# The Scarf II potential and the finite orthogonality of Romanovski polynomials

## 1. Premises and notation

I take a particle of constant mass $m^*$ on the whole real line, with potential energy $U(x)$ and energy $\mathcal E$. With $V=(2/\hbar^2)\,m^*U$ and $E=(2/\hbar^2)\,m^*\mathcal E$, the stationary Schrödinger equation reads $-\Psi''+V\Psi=E\Psi$. The Scarf II potential is

$$V(x)=(B^2-A^2-Aa)\,\operatorname{sech}^2(ax)+(2AB+aB)\,\operatorname{sech}(ax)\,\tanh(ax) ,$$

where $a>0$, $A>0$ and the real constant $B$ are inverse lengths. By a bound state I mean a nonzero square-integrable solution. I want all the bound states, their norms, and the orthogonality relation that they induce among polynomials.

I introduce the dimensionless quantities

$$z=ax,\qquad s=\frac Aa,\qquad \lambda=\frac Ba,\qquad \varepsilon=\frac{E}{a^2}.$$

The equation becomes $h_s\psi=\varepsilon\psi$, with

$$h_s=-\frac{d^2}{dz^2}+v_s,\qquad v_s=\left[\lambda^2-s(s+1)\right]\operatorname{sech}^2z+\lambda(2s+1)\operatorname{sech}z\tanh z. \tag{1}$$

The physical problem has $s>0$, but in intermediate steps I let the index take any real value, with $\lambda$ held fixed. The equation is real, so I work with real functions and write $\|\psi\|^2=\int\psi^2\,dz$. Integrals without limits run over the whole line.

Two general facts will be needed.

**Bound states have negative energy.** The potential decays exponentially, so $\int(1+|z|)\,|v_s|\,dz$ is finite. Under this condition the theorem on Jost solutions says that a solution behaves at infinity as a combination of $e^{\pm i\sqrt\varepsilon z}$ for $\varepsilon>0$, and as a combination of $1$ and $z$ for $\varepsilon=0$. No nonzero combination of either kind is square integrable.

**Bound levels are nondegenerate.** Since $v_s$ is bounded, a bound state has a square-integrable $\psi''=(v_s-\varepsilon)\psi$. Then $\psi'$ is square integrable too, and both $\psi$ and $\psi'$ vanish at infinity, so integrations by parts leave no boundary terms. The Wronskian of two bound states of equal energy is constant and vanishes at infinity. The two states are therefore proportional.

## 2. Factorising the Hamiltonian

I define

$$W_s=s\tanh z+\lambda\operatorname{sech}z,\qquad Q_s=\frac{d}{dz}+W_s,\qquad Q_s^\dagger=-\frac{d}{dz}+W_s .$$

Using $\tanh^2z=1-\operatorname{sech}^2z$, I find

$$W_s^2=s^2+(\lambda^2-s^2)\operatorname{sech}^2z+2s\lambda\operatorname{sech}z\tanh z,$$

$$W_s'=s\operatorname{sech}^2z-\lambda\operatorname{sech}z\tanh z .$$

The difference $W_s^2-W_s'$ equals $v_s+s^2$. In the sum $W_s^2+W_s'$ the coefficient of $\operatorname{sech}^2z$ is $\lambda^2-s(s-1)$ and that of $\operatorname{sech}z\tanh z$ is $\lambda(2s-1)$, so the sum equals $v_{s-1}+s^2$. Multiplying out the operators gives $Q_s^\dagger Q_s=-d^2/dz^2+W_s^2-W_s'$, and the opposite order reverses the sign of $W_s'$. Hence

$$h_s=Q_s^\dagger Q_s-s^2,\qquad h_{s-1}=Q_sQ_s^\dagger-s^2. \tag{2}$$

Exchanging the two factors lowers $s$ by one and leaves $\lambda$ unchanged, and the additive constant contains no $\lambda$. Grouping the triple products $Q_s^\dagger Q_sQ_s^\dagger$ and $Q_sQ_s^\dagger Q_s$ in their two possible ways gives the intertwining relations

$$h_sQ_s^\dagger=Q_s^\dagger h_{s-1},\qquad Q_sh_s=h_{s-1}Q_s. \tag{3}$$

Next I solve $Q_s\phi_s=0$, that is, $\phi_s'/\phi_s=-W_s$. The primitive of $\tanh z$ is $\ln\cosh z$ and that of $\operatorname{sech}z$ is $\arctan\sinh z$, so

$$\phi_s(z)=\cosh^{-s}z\;\exp(-\lambda\arctan\sinh z),\qquad h_s\phi_s=-s^2\phi_s. \tag{4}$$

For $s>0$ the function $W_s=(s\sinh z+\lambda)/\cosh z$ changes sign once, from negative to positive. Thus $\phi_s$ has a single maximum, at $\sinh z=-\lambda/s$.

## 3. Reduction to a polynomial equation

I put $\psi=\phi_sf$. Since $\phi_s'=-W_s\phi_s$ and $\phi_s''=(v_s+s^2)\phi_s$, the potential cancels:

$$(h_s+s^2)(\phi_sf)=\phi_s\,(-f''+2f'W_s). \tag{5}$$

Now let $y=\sinh z$, which maps the real line one-to-one onto itself, and write $f=R(y)$. I abbreviate

$$\sigma=1+y^2=\cosh^2z,\qquad \tau_s=(1-2s)y-2\lambda .$$

With primes on $R$ meaning derivatives in $y$, the chain rule gives $f'=R'\cosh z$ and $f''=\sigma R''+yR'$. Also $W_s\cosh z=sy+\lambda$. The eigenvalue equation becomes

$$\sigma R''+\tau_sR'+(\varepsilon+s^2)R=0. \tag{6}$$

Suppose that $R$ is a polynomial of degree $n$. The coefficient of $y^n$ in (6) must vanish, which requires $n(n-1)+(1-2s)n+\varepsilon+s^2=0$, or

$$\varepsilon_n=-(s-n)^2. \tag{7}$$

The parameter $\lambda$ enters (6) through the term $-2\lambda R'$, which lowers the degree and so cannot contribute to this condition. It remains to construct the polynomials, to decide which of them give bound states, and to exclude further levels.

## 4. Constructing the polynomials

I define the weight

$$w_s(y)=(1+y^2)^{-s-1/2}\exp(-2\lambda\arctan y). \tag{8}$$

It satisfies $\sigma w_s=w_{s-1}$, and direct differentiation gives $w_{s-1}'=\tau_sw_s$. I fix the normalisation of the Romanovski polynomials by the Rodrigues formula

$$R_n^{(s)}(y)=\frac1{w_s}\frac{d^n}{dy^n}\left(\sigma^nw_s\right)=\frac1{w_s}\frac{d^nw_{s-n}}{dy^n}. \tag{9}$$

The superscript labels the parameter, and I drop it when it equals the $s$ of the physical problem.

Because $s-n=(s-1)-(n-1)$, the $(n-1)$th derivative of $w_{s-n}$ is $w_{s-1}R_{n-1}^{(s-1)}$. One more differentiation and a division by $w_s$ give

$$R_n^{(s)}=\sigma\,\frac{dR_{n-1}^{(s-1)}}{dy}+\tau_s\,R_{n-1}^{(s-1)}. \tag{10}$$

Starting from $R_0=1$, this shows by induction that $R_n$ is a real polynomial of degree at most $n$. The next two are

$$R_1=(1-2s)y-2\lambda,$$

$$R_2=(2s-2)(2s-3)y^2+8\lambda(s-1)y+4\lambda^2+3-2s .$$

Let $k_n^{(s)}$ be the coefficient of $y^n$. In (10) the first term contributes a factor $n-1$ and the second a factor $1-2s$, so $k_n^{(s)}=(n-2s)\,k_{n-1}^{(s-1)}$. Iterating,

$$k_n=\prod_{j=0}^{n-1}(n+j-2s). \tag{11}$$

For $n<s$ every factor is negative. The degree is then $n$, and $k_n=(-1)^n\,\Gamma(2s-n+1)/\Gamma(2s-2n+1)$.

To prove that these polynomials solve (6), I set $\psi_n^{(s)}=\phi_sR_n^{(s)}(\sinh z)$. Using $\phi_{s-1}=\phi_s\cosh z$ and $(W_s+W_{s-1})\cosh z=-\tau_s$, I obtain for any differentiable $R$

$$Q_s^\dagger(\phi_{s-1}R)=\phi_{s-1}\left[-R'\cosh z+(W_s+W_{s-1})R\right]=-\phi_s\left[\sigma R'+\tau_sR\right].$$

The last bracket is the operation in (10). Therefore

$$\psi_n^{(s)}=-Q_s^\dagger\,\psi_{n-1}^{(s-1)}. \tag{12}$$

The chain begins with $\psi_0^{(s-n)}=\phi_{s-n}$, which by (4) solves the equation of $h_{s-n}$ with eigenvalue $-(s-n)^2$. By the first relation in (3), each application of (12) raises the index of the Hamiltonian by one and preserves the eigenvalue. After $n$ steps I have $h_s\psi_n=-(s-n)^2\psi_n$. This is a differential identity for every $n\ge0$, whether or not $\psi_n$ is square integrable.

## 5. Which solutions are normalisable

Since $dz=dy/\sqrt\sigma$ and $\phi_s^2=\sigma^{-s}e^{-2\lambda\arctan y}$, two polynomials $P$ and $\tilde P$ satisfy

$$\int(\phi_sP)(\phi_s\tilde P)\,dz=\int w_s\,P\tilde P\,dy. \tag{13}$$

So the weight (8) is the quantum-mechanical measure written in the variable $y$.

The exponential in $w_s$ tends to the positive constants $e^{\mp\pi\lambda}$ as $y\to\pm\infty$. For $P$ of degree $d$, the integrand $w_sP^2$ thus behaves at both ends as a positive multiple of $|y|^{2d-2s-1}$. Its integral converges if and only if $d<s$.

The functions $\psi_n$ with $0\le n<s$ are consequently bound states. Their number is

$$N=\lceil s\rceil ,$$

the smallest integer not less than $s$. Their energies are distinct, because $s-n$ is positive and decreases with $n$. If $s$ is an integer, the polynomial with $n=s$ has full degree by (11) and belongs to $\varepsilon=0$. Its norm diverges logarithmically, so it is not counted.

## 6. There are no further levels

I first show that $h_p$ has no bound state for $-1\le p\le0$. Comparing the coefficients of the two terms in (1) gives

$$h_p=(1+p)\,h_0-p\,h_{-1}-p(p+1)\operatorname{sech}^2z .$$

By (2), $h_0=Q_0^\dagger Q_0$ and $h_{-1}=Q_0Q_0^\dagger$. A bound state $u$ of $h_p$ with energy $\varepsilon$ would therefore satisfy

$$\varepsilon\|u\|^2=(1+p)\|Q_0u\|^2-p\,\|Q_0^\dagger u\|^2-p(p+1)\|u\operatorname{sech}z\|^2 .$$

On the stated interval the three coefficients $1+p$, $-p$ and $-p(p+1)$ are nonnegative. This forces $\varepsilon\ge0$, which Section 1 excludes.

Now let $u_0$ be any bound state of $h_s$, with energy $\varepsilon$, and define $u_{j+1}=Q_{s-j}u_j$. The function $W_{s-j}$ is bounded and the derivative of a bound state is square integrable. Together with the second relation in (3), this shows that each $u_j$ is either zero or a bound state of $h_{s-j}$ with the same energy $\varepsilon$.

The index $s-N$ lies in $(-1,0]$, so $u_N$ must vanish. Let $n\le N-1$ be the last index with $u_n\ne0$. Then $Q_{s-n}u_n=0$, and (2) gives $\varepsilon=-(s-n)^2$. By nondegeneracy, $u_0$ is proportional to $\psi_n$. The list in Section 5 is complete.

## 7. Finite orthogonality

Take integers $0\le m<n$. By (9),

$$\int w_sR_mR_n\,dy=\int R_m\,\frac{d^nw_{s-n}}{dy^n}\,dy .$$

The integrand is $O(|y|^{m+n-2s-1})$, so the integral converges absolutely when $m+n<2s$. I integrate by parts $m+1$ times, which is possible because $m+1\le n$. The remaining integral contains the $(m+1)$th derivative of $R_m$ and vanishes.

To control the boundary terms I use (9) once more:

$$\frac{d^lw_{s-n}}{dy^l}=w_{s-n+l}\,R_l^{(s-n+l)}=O\!\left(|y|^{2n-2s-1-l}\right).$$

For $j=0,\dots,m$, a boundary term is the product of the $j$th derivative of $R_m$, which is $O(|y|^{m-j})$, and this expression with $l=n-1-j$, which is $O(|y|^{n-2s+j})$. Each product is $O(|y|^{m+n-2s})$ and vanishes at infinity under the same condition. Hence

$$\int w_sR_mR_n\,dy=0\qquad\text{for } m\ne n,\quad m+n<2s. \tag{14}$$

Every pair of distinct bound states meets this condition. By Section 5, the polynomials of finite norm form the $N$-dimensional space of degrees below $s$, and $R_0,\dots,R_{N-1}$ are an orthogonal basis of that space. This is the meaning of finite orthogonality. A polynomial of degree $n\ge s$ can still satisfy (14) with a partner of low enough degree, but it cannot be normalised.

The case $m=0$, $n=1$ has a direct consequence. For $s>1/2$ it says that $R_1$ has zero mean in the ground state, so

$$\langle\sinh z\rangle_0=-\frac{2\lambda}{2s-1}. \tag{15}$$

## 8. Norms and the final result

Let $\mathcal N_n^{(s)}=\|\psi_n^{(s)}\|^2$. For $1\le n<s$, equations (12) and (2) give

$$\mathcal N_n^{(s)}=\int\psi_{n-1}^{(s-1)}\,(h_{s-1}+s^2)\,\psi_{n-1}^{(s-1)}\,dz=\left[s^2-(s-n)^2\right]\mathcal N_{n-1}^{(s-1)} .$$

The bracket is $n(2s-n)$. After $j$ steps down the chain it has become $(n-j)(2s-n-j)$, and the product over $j=0,\dots,n-1$ yields

$$\mathcal N_n^{(s)}=n!\,\frac{\Gamma(2s-n+1)}{\Gamma(2s-2n+1)}\;\mathcal N_0^{(s-n)} .$$

For the remaining norm I substitute $y=\tan\theta$ and use Cauchy's beta integral, which holds for $p>0$:

$$\mathcal N_0^{(p)}=\int_{-\pi/2}^{\pi/2}\cos^{2p-1}\theta\;e^{-2\lambda\theta}\,d\theta=\frac{2^{1-2p}\,\pi\,\Gamma(2p)}{\left|\Gamma(p+\tfrac{1}{2}+i\lambda)\right|^2}. \tag{16}$$

Setting $p=s-n$ and using $\Gamma(2p+1)=2p\,\Gamma(2p)$, I arrive at

$$\int w_sR_mR_n\,dy=\mathcal N_n\,\delta_{mn},\qquad \mathcal N_n=\frac{2^{2n-2s}\,\pi\,n!\;\Gamma(2s-n+1)}{(s-n)\left|\Gamma(s-n+\tfrac{1}{2}+i\lambda)\right|^2}, \tag{17}$$

for $0\le m,n<s$. In the original variables, the bound states normalised by $\int\Psi_n^2\,dx=1$ are

$$\boxed{\;\Psi_n=\sqrt{\frac{a}{\mathcal N_n}}\;\cosh^{-A/a}(ax)\,\exp\!\left[-\frac Ba\arctan\sinh ax\right]R_n(\sinh ax)\;}$$

with

$$\boxed{\;E_n=-(A-na)^2,\qquad \mathcal E_n=\frac{1}{2}\,\frac{\hbar^2}{m^*}\,E_n,\qquad 0\le n<\frac Aa\;} \tag{18}$$

These results hold for constant mass on the whole line, $a>0$, $A>0$ and any real $B$. At fixed $A$ and $a$, the parameter $B$ changes the wave functions and leaves both the number and the energies of the bound states unchanged.

## 9. The limit $B\to0$

At $\lambda=0$ the potential is the symmetric Pöschl–Teller well $-s(s+1)\operatorname{sech}^2z$. I check the result by a different substitution. With $t=\tanh z$, $\varepsilon=-\kappa^2$ and $\psi=(1-t^2)^{\kappa/2}g(t)$, and using $d/dz=(1-t^2)\,d/dt$, the equation becomes

$$(1-t^2)g''-2(\kappa+1)\,t\,g'+(s-\kappa)(s+\kappa+1)\,g=0 .$$

For $\kappa=s-n>0$ this is Gegenbauer's equation, with the polynomial solution $C_n^{(s-n+1/2)}(t)$. The function $\psi$ then decays as $e^{-\kappa|z|}$ and has the energy (7). By nondegeneracy it is proportional to $\psi_n$.

I fix the constant by letting $z\to\infty$ and comparing $k_n$ with the standard value $C_n^{(s-n+1/2)}(1)=\Gamma(2s-n+1)/[n!\,\Gamma(2s-2n+1)]$. This gives

$$R_n(\sinh z)\big|_{\lambda=0}=(-1)^n\,n!\,\cosh^nz\;C_n^{(s-n+1/2)}(\tanh z).$$

As a second check I follow the ground level to second order in $\lambda$. The perturbation of the symmetric well is $\lambda q_1+\lambda^2q_2$, with

$$q_1=(2s+1)\operatorname{sech}z\tanh z,\qquad q_2=\operatorname{sech}^2z .$$

It is bounded and the level is isolated and nondegenerate, so Rayleigh–Schrödinger perturbation theory applies. Averages below refer to the unperturbed state $\phi=\cosh^{-s}z$.

The first-order shift vanishes because $q_1$ is odd. The first-order correction $\lambda\chi$ to the state obeys $(h_s+s^2)\chi=-q_1\phi$, with $h_s$ taken at $\lambda=0$. Equation (5) shows that $\chi=-\theta\phi$ solves it, where $\theta=\arctan\sinh z$. This function is odd and hence orthogonal to $\phi$. The second-order shift is then $\lambda^2(\langle q_2\rangle-\langle\theta q_1\rangle)$.

Now $q_1\phi^2=-\,d(\cosh^{-2s-1}z)/dz$ and $d\theta/dz=\operatorname{sech}z$. One integration by parts, followed by (16) at $\lambda=0$, gives

$$\langle\theta q_1\rangle=\langle q_2\rangle=\frac{\mathcal N_0^{(s+1)}}{\mathcal N_0^{(s)}}=\frac{2s}{2s+1}. \tag{19}$$

Taken alone, the odd term lowers $\varepsilon_0$ by $2s\lambda^2/(2s+1)$ at this order. The $B^2$ term of the potential raises it by the same amount, as (18) requires.

## 10. Numerical illustration: a symmetric SiGe well

I model a graded SiGe layer in silicon by a single band with constant effective mass, at zero in-plane momentum. I assume that the germanium fraction varies as $\operatorname{sech}^2(x/L)$ and that the carrier's potential energy falls linearly with that fraction, so that

$$U(x)=-U_0\operatorname{sech}^2(x/L).$$

The assumed parameters are a depth $U_0$ = 200 meV, a length $L$ = 3 nm and a mass ratio $m^*/m_e$ = 0.2. All the numbers below belong to this model.

Matching to (1) at $B=0$ requires $a=1/L$ and $s(s+1)=U_0/\mathcal E_L$, where $\mathcal E_L=\tfrac{1}{2}(\hbar/L)^2/m^*$ = 21.17 meV. The positive root is

$$s=-\frac{1}{2}+\sqrt{\frac{1}{4}+\frac{U_0}{\mathcal E_L}} ,$$

which gives $s$ = 2.614. The well therefore holds three bound states, with $\mathcal E_n=-\mathcal E_L(s-n)^2$.

For an independent calculation I diagonalise (1) in a sinc basis on 81 points, centred on $z=0$ and spaced by $\Delta$ = 0.3. The potential is diagonal in this representation. The kinetic matrix has diagonal elements $\pi^2/(3\Delta^2)$ and off-diagonal elements $2(-1)^{i+j}/[(i-j)^2\Delta^2]$.

I do this for the symmetric well and for its asymmetric partner with the same $s$ and $\lambda$ = 1. In the partner's potential energy, the coefficient of $\operatorname{sech}^2z$ is −178.8 meV and that of $\operatorname{sech}z\tanh z$ is 131.8 meV.

| State $\psi_n$ | $\mathcal E_n$ from (18), meV | Grid, symmetric, meV | Grid, asymmetric, meV | $\mathcal N_n$ from (17), asymmetric |
|---|---|---|---|---|
| $\psi_0$ | -144.664 | -144.664 | -144.664 | 1.664 |
| $\psi_1$ | -55.159 | -55.159 | -55.159 | 11.28 |
| $\psi_2$ | -7.988 | -7.987 | -7.987 | 125.7 |

The largest relative difference between a grid energy and (18) is 2.05 × 10⁻⁵. In both wells the fourth grid eigenvalue is positive, in agreement with the count $N=\lceil s\rceil$.

The plot below shows the potential energy of the symmetric well and of its partner with $\lambda$ = 1, both for $s$ = 2.614 and $L$ = 3 nm, together with the three levels (18). The partner has its minimum at negative $x$, a longer attractive tail on that side and a low barrier on the other. Despite their different shapes, the two wells share all three bound levels.

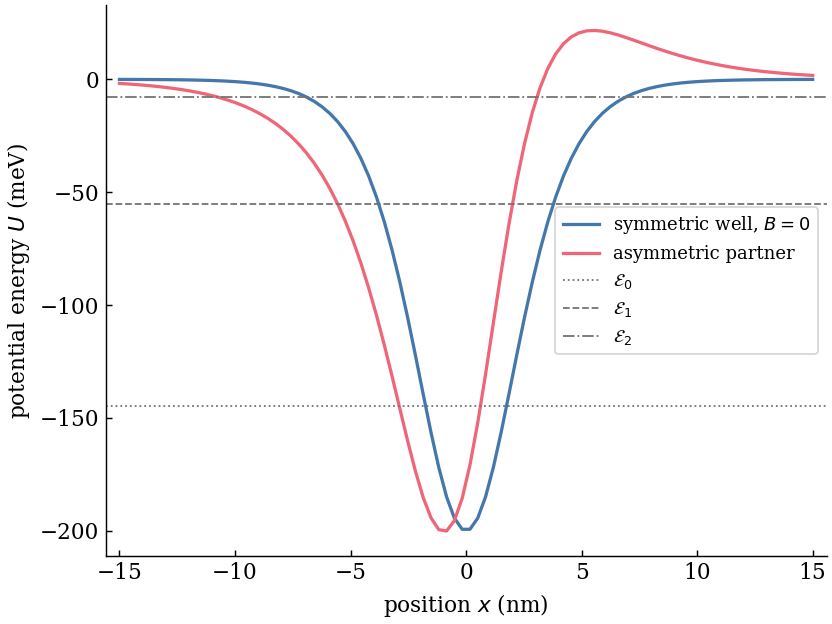

The states of the two wells differ. In the asymmetric one the ground-state maximum lies at $x=-L\operatorname{arsinh}(\lambda/s)$ = −1.12 nm, and (15) gives $\langle\sinh z\rangle_0$ = −0.473. Both quantities go to zero with $B$.

Close to the symmetric limit, at $\lambda$ = 0.1, I add the odd term alone to the symmetric well. The grid ground level moves by −0.1775 meV, against the second-order value $-2s\lambda^2\mathcal E_L/(2s+1)$ = −0.1777 meV from (19). Including the $B^2$ term returns the level to its symmetric value.

Finally, the same model shows where the orthogonal family ends. Here $s>5/2$, so by (14) the polynomial $R_3$ is orthogonal to $R_0$, $R_1$ and $R_2$. Its leading coefficient is $k_3$ = −0.626, so it is a true cubic, and $w_sR_3^2$ behaves at infinity as $|y|^{5-2s}$. The exponent is −0.229, which is greater than $-1$. The norm of $R_3$ diverges, and the orthogonal family of finite norm ends at $R_2$, with the last bound level of the well.